# Coated cantilever: competition of mass and stiffness

**Statement.** A cantilever of rectangular cross-section has thickness $t$, Young's modulus $E$ and density $\rho$. One face carries a uniform layer of thickness $t_l$, Young's modulus $E_l$ and density $\rho_l$ over the full length and width. With $\delta f=f-f_0$, where $f_0$ and $f$ are the frequencies of the same bending mode without and with the layer,

$$\frac{\delta f}{f_0}=\frac{t_l}{2t}\left(\frac{3E_l}{E}-\frac{\rho_l}{\rho}\right)+O\!\left(\frac{t_l^2}{t^2}\right).$$

The first term in the bracket is the added stiffness, the second the added mass. The first-order shift vanishes when $3E_l/E=\rho_l/\rho$; the second-order shift at this cancellation is given in Problem 4.

**Premises.** The vibration is small, undamped and about a stress-free state. Plane cross-sections stay plane and normal to the bent axis, and the layer does not slip. Each material carries the axial stress $\sigma=E\varepsilon$ or $\sigma=E_l\varepsilon$, with all other normal stresses set to zero. Rotary and axial inertia are left out. The clamp is rigid.

**Notation.** $\tau=t_l/t$, $e=E_l/E$, $r=\rho_l/\rho$. The width is $b$ and the length $L$. The coordinate $z$ runs from the mid-plane of the bare cantilever towards the layer, which fills $t/2<z<t/2+t_l$.

## Problem 1: Bending rigidity

Show that the coated cantilever has the bending rigidity

$$D=D_0\left[1+e\tau^3+\frac{3e\tau(1+\tau)^2}{1+e\tau}\right],\qquad D_0=\frac{Ebt^3}{12}.$$

**Solution.** For a deflection $w(x)$ along $z$, the axial strain is $\varepsilon=-(z-z_0)\,w''$, where $z_0$ is the height of the neutral axis. No axial force acts on the free end, so the integral of $\sigma$ over the cross-section vanishes:

$$E\int_{-t/2}^{t/2}(z-z_0)\,dz+E_l\int_{t/2}^{t/2+t_l}(z-z_0)\,dz=0 .$$

The first integral is $-tz_0$ and the second is $t_l(t+t_l)/2-t_lz_0$. Hence

$$z_0=\frac{E_lt_l(t+t_l)}{2(Et+E_lt_l)} .$$

The rigidity is the width times the integral of modulus times $(z-z_0)^2$. Moving the reference from $z=0$ to the neutral axis subtracts $(Et+E_lt_l)z_0^2$:

$$\frac{D}{b}=\frac{Et^3}{12}+\frac{E_lt_l^3}{12}+\frac{E_lt_l(t+t_l)^2}{4}-\frac{E_l^2t_l^2(t+t_l)^2}{4(Et+E_lt_l)} .$$

The last two terms combine to

$$\frac{E_lt_l(t+t_l)^2}{4}\,\frac{Et}{Et+E_lt_l}.$$

Division by $Et^3/12$ gives the stated result.

## Problem 2: From rigidity to frequency

Show that, in every bending mode,

$$\frac{f}{f_0}=\sqrt{\frac{D/D_0}{1+r\tau}} .$$

**Solution.** The mass per length is $\mu=b(\rho t+\rho_lt_l)=\mu_0(1+r\tau)$, with $\mu_0=\rho bt$. The balance of transverse forces reads

$$D\,\frac{\partial^4w}{\partial x^4}+\mu\,\frac{\partial^2w}{\partial T^2}=0,$$

where $T$ is time. For $w=W(x)\cos(2\pi fT)$ it becomes $W''''=\kappa^4W$ with $\kappa^4=\mu(2\pi f)^2/D$. The clamp demands $W(0)=W'(0)=0$, which leaves

$$W=A(\cosh\kappa x-\cos\kappa x)+B(\sinh\kappa x-\sin\kappa x).$$

At the free end the moment and the shear force vanish, so $W''(L)=W'''(L)=0$. With $\beta=\kappa L$ these conditions are

$$\begin{aligned}A(\cosh\beta+\cos\beta)+B(\sinh\beta+\sin\beta)&=0,\\ A(\sinh\beta-\sin\beta)+B(\cosh\beta+\cos\beta)&=0.\end{aligned}$$

Their determinant is $2+2\cos\beta\cosh\beta$. A nonzero mode therefore requires

$$\cos\beta\cosh\beta=-1,\qquad f=\frac{\beta^2}{2\pi L^2}\sqrt{\frac{D}{\mu}} .$$

The lowest positive root is $\beta_1=$ 1.8751. The equation for $\beta$ contains neither $D$ nor $\mu$, so the layer leaves each root unchanged. Dividing the coated by the bare frequency gives the stated ratio.

## Problem 3: The thin layer

Derive the first-order shift in the opening statement and explain the factor 3.

**Solution.** Let $\tau\to0$ at fixed $e$ and $r$. Problem 1 gives $D/D_0=1+3e\tau+O(\tau^2)$. Inserting this in Problem 2,

$$\frac{f}{f_0}=\sqrt{\frac{1+3e\tau+O(\tau^2)}{1+r\tau}}=1+\frac{\tau}{2}(3e-r)+O(\tau^2),$$

which is the stated shift.

The factor 3 comes from the position of the layer. The layer sits at $z^2=t^2/4$ to leading order, while the mean of $z^2$ over the bare cross-section is $t^2/12$. Per unit thickness and modulus, the surface thus contributes three times the average to the rigidity. The mass has no such weighting in $z$. The shift of the neutral axis is itself of order $\tau$ and enters $D$ through $z_0^2$, so it does not affect the first-order result.

## Problem 4: What remains at cancellation

For $r=3e$, show that

$$\frac{\delta f}{f_0}=\frac{3}{2}\,e(2-e)\,\tau^2+O(\tau^3).$$

**Solution.** To second order, the rigidity of Problem 1 is

$$\frac{D}{D_0}=1+3e\tau(1+2\tau)(1-e\tau)+O(\tau^3)=1+3e\tau+3e(2-e)\tau^2+O(\tau^3).$$

The mass ratio is $1+3e\tau$. Their quotient is $1+3e(2-e)\tau^2+O(\tau^3)$, and its square root gives the result. At the first-order cancellation, a sufficiently thin layer raises the frequency if $E_l<2E$ and lowers it if $E_l>2E$.

## Problem 5: Gold on silicon

A silicon cantilever of thickness 2000 nm and length 0.2 mm carries 10 nm of gold on one face. Both are modelled as single crystals with cube axes along the length, width and thickness. The assumed densities are 19 g/cm³ for gold and 2.3 g/cm³ for silicon. Find the sign and size of the shift of the lowest mode, and the thickness error made by attributing the shift to mass alone.

**Result.** In this model the mass term wins and the frequency falls. The first-order relative shift is −1.82 percent.

**Solution.** The compiled elastic constants are:

| Crystal | $C_{11}$ (GPa) | $C_{12}$ (GPa) | Source |
|---|---|---|---|
| Gold | 192.44 | 162.98 | Blaschke, room temperature |
| Silicon | 165.64 | 63.94 | Oses 2018, temperature not stated |

For uniaxial stress along a cube axis, the two transverse strains are equal. Calling them $\varepsilon_\perp$,

$$\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_\perp,\qquad 0=C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_\perp .$$

Eliminating $\varepsilon_\perp$ yields

$$E_{100}=\frac{\sigma}{\varepsilon}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

This gives $E_l=$ 43.0 GPa for gold and $E=$ 130 GPa for silicon. The two competing terms are

- stiffness: $3E_l/E=$ 0.991;
- mass: $\rho_l/\rho=$ 8.26.

The mass term is larger, so the first-order shift is negative. Problem 2 gives a bare frequency of 60.7 kHz for the lowest mode, and the first-order change is −1.10 kHz. The full expressions of Problems 1 and 2 give a relative shift of −1.76 percent, against −1.82 percent to first order.

The gold thickness $t_l$ is varied in the plot of the relative shift, with the silicon thickness fixed at 2000 nm and the moduli and densities as above. Both curves start with the same slope, but the full result bends away from the straight first-order line, which increasingly overstates the fall in frequency as the layer thickens.

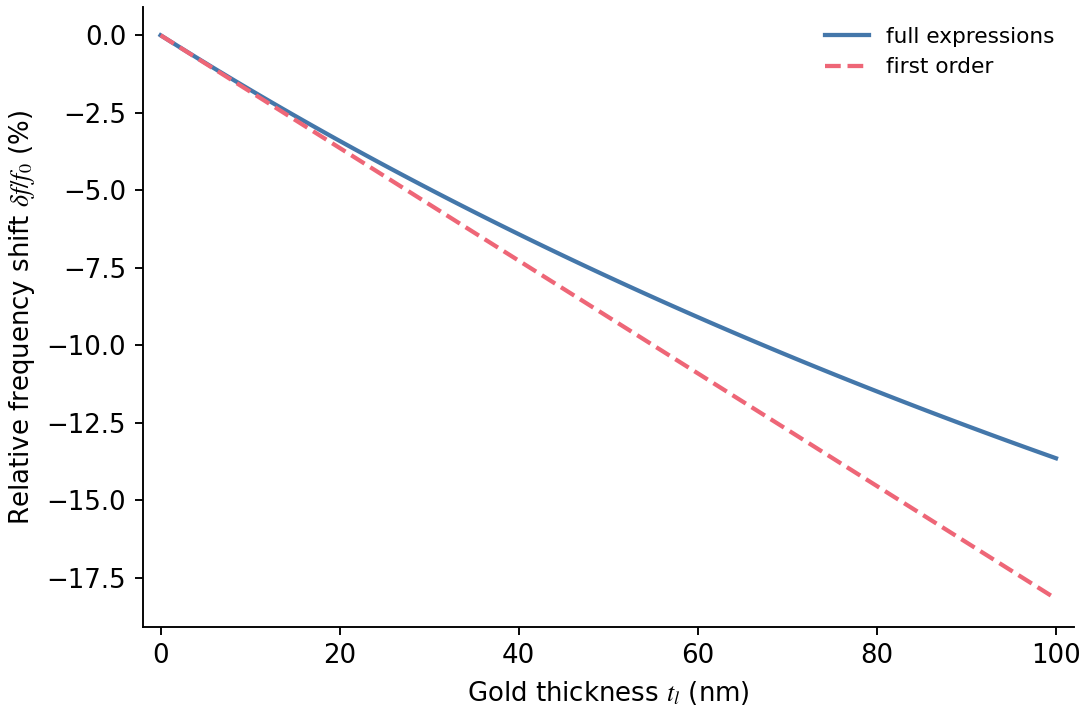

At the assumed densities, first-order cancellation would require a layer modulus of

$$E_l=\frac{E\rho_l}{3\rho},$$

which is 358 GPa. The modulus calculated for gold lies below this value.

If the stiffness term is omitted, the thickness inferred from the first-order shift is

$$t_{\text{mass}}=-\frac{2t\rho}{\rho_l}\,\frac{\delta f}{f_0}=t_l\left(1-\frac{3E_l\rho}{E\rho_l}\right).$$

Here it is 8.80 nm instead of 10 nm, an underestimate of 12.0 percent.